\section*{Fermi-level enhancement in phosphorus gettering}

\subsection*{Statement}

A substitutional metal M in silicon exists as neutral $\mathrm{M}^0$ and as an acceptor $\mathrm{M}^{m-}$. An intrinsic region and an $n^+$ region doped with phosphorus are in equilibrium at one temperature $T$ and one activity of $\mathrm{M}^0$. Let $n$ be the electron concentration in the $n^+$ region, $n_i$ the intrinsic concentration, $N$ the concentration of isolated $\mathrm{P}^+$ and $\nu=n/n_i$. Each pair consists of one $\mathrm{M}^{m-}$ and one $\mathrm{P}^+$, with the mass-action constant $K=[\mathrm{MP}]/([\mathrm{M}^{m-}]N)$. The charged population, counted with its pairs, exceeds the charged population of the intrinsic region by the factor
\begin{equation}
\Phi=\nu^{m}\,(1+KN).
\label{phi}
\end{equation}
The neutral population is the same in both regions.

The premises are dilute solutions, Boltzmann statistics for the carriers, the same band edges and $n_i$ in both regions, fully ionised phosphorus, no pairs of $\mathrm{M}^0$ with phosphorus, and so little metal that it is left out of the charge and phosphorus balances. Charge neutrality then gives
\begin{equation}
\nu=s+\sqrt{1+s^2},\qquad s=\frac{N}{2n_i}.
\label{nu}
\end{equation}

For $m=1$, let $c_0$ be the neutral concentration and $c_-$ the charged concentration in the intrinsic region. Three readings determine $c_0$, $c_-$ and $K$: the isolated metal $a$ in the intrinsic region, the isolated metal $b$ in the $n^+$ region, and the paired metal $q$ in the $n^+$ region. Isolated metal comprises $\mathrm{M}^0$ and unpaired $\mathrm{M}^-$. The solution is
\begin{equation}
c_-=\frac{b-a}{\nu-1},\qquad
c_0=\frac{\nu a-b}{\nu-1},\qquad
K=\frac{q(\nu-1)}{N\nu(b-a)}.
\label{inv}
\end{equation}
Both concentrations are positive if $a<b<\nu a$.

Let $\sigma_a,\sigma_b,\sigma_q$ be the standard errors of the readings, and $u_N,u_i$ the relative standard errors of $N$ and $n_i$, all independent. With
\begin{equation}
w=\frac{\nu(\nu+1)}{\nu^2+1},\qquad
D^2=\frac{\sigma_a^2+\sigma_b^2}{(b-a)^2},
\label{wd}
\end{equation}
the errors to first order are
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_{c_-}}{c_-}\right)^2&=D^2+w^2(u_N^2+u_i^2),\\
\sigma_{c_0}^2&=\frac{\nu^2\sigma_a^2+\sigma_b^2}{(\nu-1)^2}+c_-^2w^2(u_N^2+u_i^2),\\
\left(\frac{\sigma_K}{K}\right)^2&=\frac{\sigma_q^2}{q^2}+D^2+\left[\frac{\nu(\nu-1)}{\nu^2+1}\right]^2u_N^2+\left[\frac{\nu+1}{\nu^2+1}\right]^2u_i^2,\\
\sigma_\Phi^2&=\frac{q^2}{c_-^2}\left(\frac{\sigma_q^2}{q^2}+D^2\right)+w^2(\Phi-1)^2(u_N^2+u_i^2).
\end{aligned}
\label{err}
\end{equation}

\subsection*{Problem and data}

Substitutional cobalt is modelled as a single acceptor, $m=1$, at 900 $^\circ$C. The phosphorus layer has $N$ = 5 × 10¹⁹ cm$^{-3}$, with a relative error of 2 \%. The model takes an assumed $n_i$ = 4 × 10¹⁸ cm$^{-3}$ with an assumed relative error of 5 \%. The following readings are made for this exercise and rounded as data are. They represent the equilibrium at the stated temperature. Find $c_0$, $c_-$, $K$ and $\Phi$ with their errors.

\begin{center}
\begin{tabular}{lll}
Reading & Value (cm$^{-3}$) & Standard error (cm$^{-3}$)\\
\hline
$a$, isolated, intrinsic & 3.0 × 10¹³ & 10¹²\\
$b$, isolated, $n^+$ & 1.46 × 10¹⁴ & 5 × 10¹²\\
$q$, paired, $n^+$ & 2.5 × 10¹⁴ & 10¹³
\end{tabular}
\end{center}

\subsection*{Solution}

Equation \eqref{nu} gives $\nu$ = 12.6. The Fermi level in the layer lies $k_BT\ln\nu$ = 0.256 eV above its intrinsic position. The readings satisfy $a<b<\nu a$, and \eqref{inv} with \eqref{err} yields

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error\\
\hline
$c_0$ (cm$^{-3}$) & 2.00 × 10¹³ & 1.3 × 10¹²\\
$c_-$ (cm$^{-3}$) & 1.00 × 10¹³ & 7.3 × 10¹¹\\
$K$ (cm$^3$) & 3.97 × 10⁻²⁰ & 2.5 × 10⁻²¹\\
$\Phi$ & 37.5 & 2.6
\end{tabular}
\end{center}

These are parameters of the model. The ratio $(b+q)/N$ is 7.9 × 10⁻⁶, which is an upper bound, relative to $N$, on the cobalt terms left out of the balances: $\nu c_-=b-c_0$ in the charge balance and $q$ in the phosphorus balance.

The total cobalt concentration rises by $G=(b+q)/a$ = 13.2, which is smaller than $\Phi$ because the neutral part does not grow. The error of $n_i$ alone contributes 5.4 \% to the relative error of $c_-$ and 0.43 \% to that of $K$. The second contribution is smaller by the factor $\nu$.

\subsection*{Proof of the enhancement}

Let $E_m$ be the energy of $\mathrm{M}^{m-}$ relative to $\mathrm{M}^0$, without the contribution $-mE_F$ of the electron reservoir, and let $g_m,g_0$ be the degeneracies. In equilibrium
\begin{equation}
\frac{[\mathrm{M}^{m-}]}{[\mathrm{M}^0]}=\frac{g_m}{g_0}\exp\left(-\frac{E_m-mE_F}{k_BT}\right).
\label{occ}
\end{equation}
Fixed neutral activity in dilute solution fixes $[\mathrm{M}^0]$. Moving the Fermi level from its intrinsic position $E_i$ to $E_F$ therefore multiplies $[\mathrm{M}^{m-}]$ by $\exp[m(E_F-E_i)/k_BT]$. Boltzmann statistics give $n=n_i\exp[(E_F-E_i)/k_BT]$, so this factor is $\nu^m$. Mass action adds pairs of concentration $KN[\mathrm{M}^{m-}]$, and the sum carries the factor $1+KN$. This proves \eqref{phi}.

With hole concentration $n_i^2/n$, neutrality reads $n-n_i^2/n=N$, or $\nu-1/\nu=2s$. Its positive root is \eqref{nu}.

\subsection*{Proof of the inversion}

For $m=1$ the readings are
\begin{equation}
a=c_0+c_-,\qquad b=c_0+\nu c_-,\qquad q=KN\nu c_-.
\label{fwd}
\end{equation}
Subtracting the first relation from the second gives $c_-$. The first then gives $c_0=a-c_-$, and the third gives $K$. This is \eqref{inv}.

Since $b+q=c_0+\Phi c_-$,
\begin{equation}
\Phi-G=\frac{c_0(\Phi-1)}{c_0+c_-}.
\label{gap}
\end{equation}
The right side is positive for $c_0,c_->0$, $\nu>1$ and $K>0$, which proves $G<\Phi$.

The inequality $G<\Phi$ is illustrated by plotting both factors against $N$, with $n_i$ = 4 × 10¹⁸ cm$^{-3}$, $c_0$ = 2.00 × 10¹³ cm$^{-3}$, $c_-$ = 1.00 × 10¹³ cm$^{-3}$ and $K$ = 3.97 × 10⁻²⁰ cm$^3$ held fixed. Both factors are close to 1 at the lowest $N$ shown, and $G$ falls increasingly below $\Phi$ as $N$ rises. At the marked concentration of the layer they are 13.2 and 37.5.

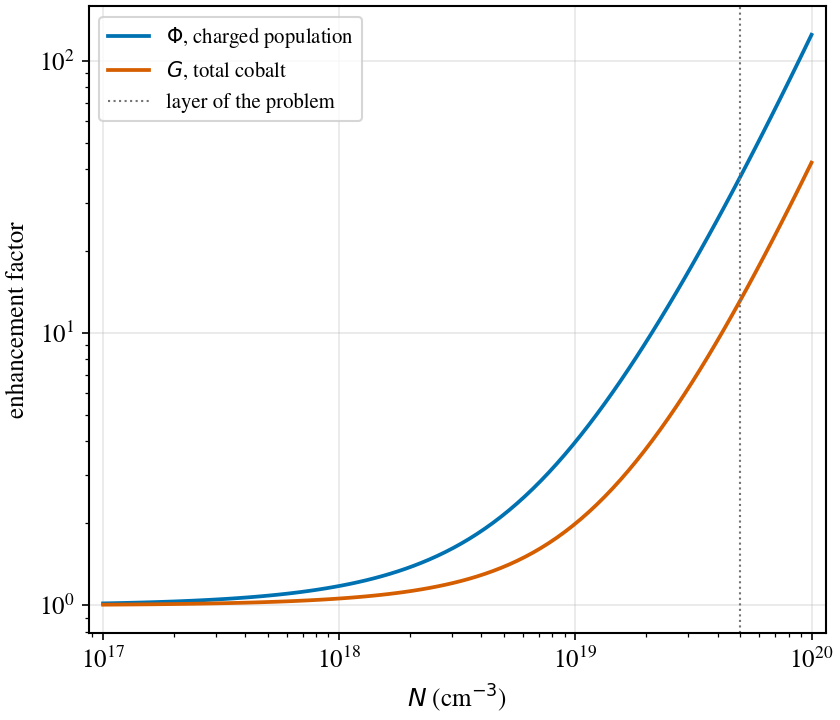

\subsection*{Proof of the error formulas}

Put $\delta=dN/N-dn_i/n_i$, so that $ds/s=\delta$. Differentiating \eqref{nu} gives
\begin{equation}
\frac{d\nu}{\nu}=\frac{s}{\sqrt{1+s^2}}\,\delta=\frac{\nu^2-1}{\nu^2+1}\,\delta,
\qquad\text{hence}\qquad \frac{d\nu}{\nu-1}=w\,\delta.
\label{dnu}
\end{equation}
The differentials of \eqref{inv} are then
\begin{equation}
\begin{aligned}
\frac{dc_-}{c_-}&=\frac{db-da}{b-a}-w\,\delta,\\
dc_0&=\frac{\nu\,da-db}{\nu-1}+c_-w\,\delta,\\
\frac{dK}{K}&=\frac{dq}{q}-\frac{db-da}{b-a}+\frac{w}{\nu}\,\delta-\frac{dN}{N}.
\end{aligned}
\label{dif}
\end{equation}
In the last line, the coefficient of $dN/N$ is $w/\nu-1=-\nu(\nu-1)/(\nu^2+1)$, and that of $dn_i/n_i$ is $-w/\nu=-(\nu+1)/(\nu^2+1)$.

For the enhancement, \eqref{fwd} gives $\Phi=\nu+q/c_-$. Its differential is
\begin{equation}
d\Phi=\frac{q}{c_-}\left(\frac{dq}{q}-\frac{db-da}{b-a}\right)+w(\Phi-1)\,\delta,
\label{dphi}
\end{equation}
because $d\nu=(\nu-1)w\,\delta$ and $\nu-1+q/c_-=\Phi-1$.

The variance of a linear combination of independent errors is the sum of the squared coefficients times the variances. Applied to \eqref{dif} and \eqref{dphi}, this gives \eqref{err}. The inferred parameters share the errors of $a$, $b$, $N$ and $n_i$. For this reason $\sigma_\Phi$ follows from the differential in the original data, and $\sigma_K$ is not combined with the other errors as if it were independent.